# Swelling around one oversized atom

**Claim:** *In a large enough crystal, the free surface no longer affects how much one oversized atom swells it.*

Test this with an atom at the centre of a spherical, isotropic elastic continuum with equal moduli throughout; the stiffnesses are round model values, not those of a particular material. The atom's stress-free volume exceeds that of its host site by $\delta V$, and $u$ is the outward displacement at radius $r$.

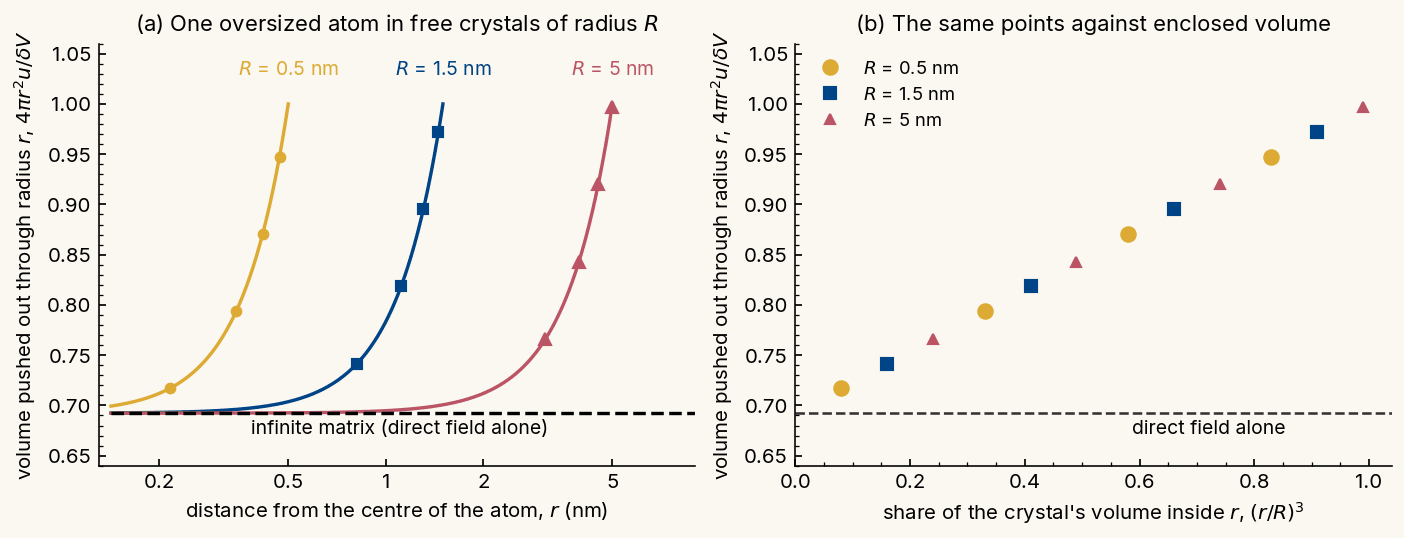

In (a), start at $r = 1$ nm. The red curve nearly touches the dashed line there, so close to the atom the claim holds. Now follow each curve to its upper end, the crystal's surface. A tenfold larger radius leaves the final height unchanged, and its distance above the dashed line is the swelling that the claim loses.

Panel (b) shows where that swelling resides. All the points share one straight line, so equal volumes of crystal contribute equal extra swelling: the free surface adds a uniform expansion. From $R = 1.5$ to 5 nm this strain falls about 37-fold, while the volume it acts on grows 37-fold.

The line also measures stiffness. Its total rise divided by its left intercept equals $4G/(3K)$, with shear modulus $G$ and bulk modulus $K$. Read off both, and $G/K$ comes out near one third.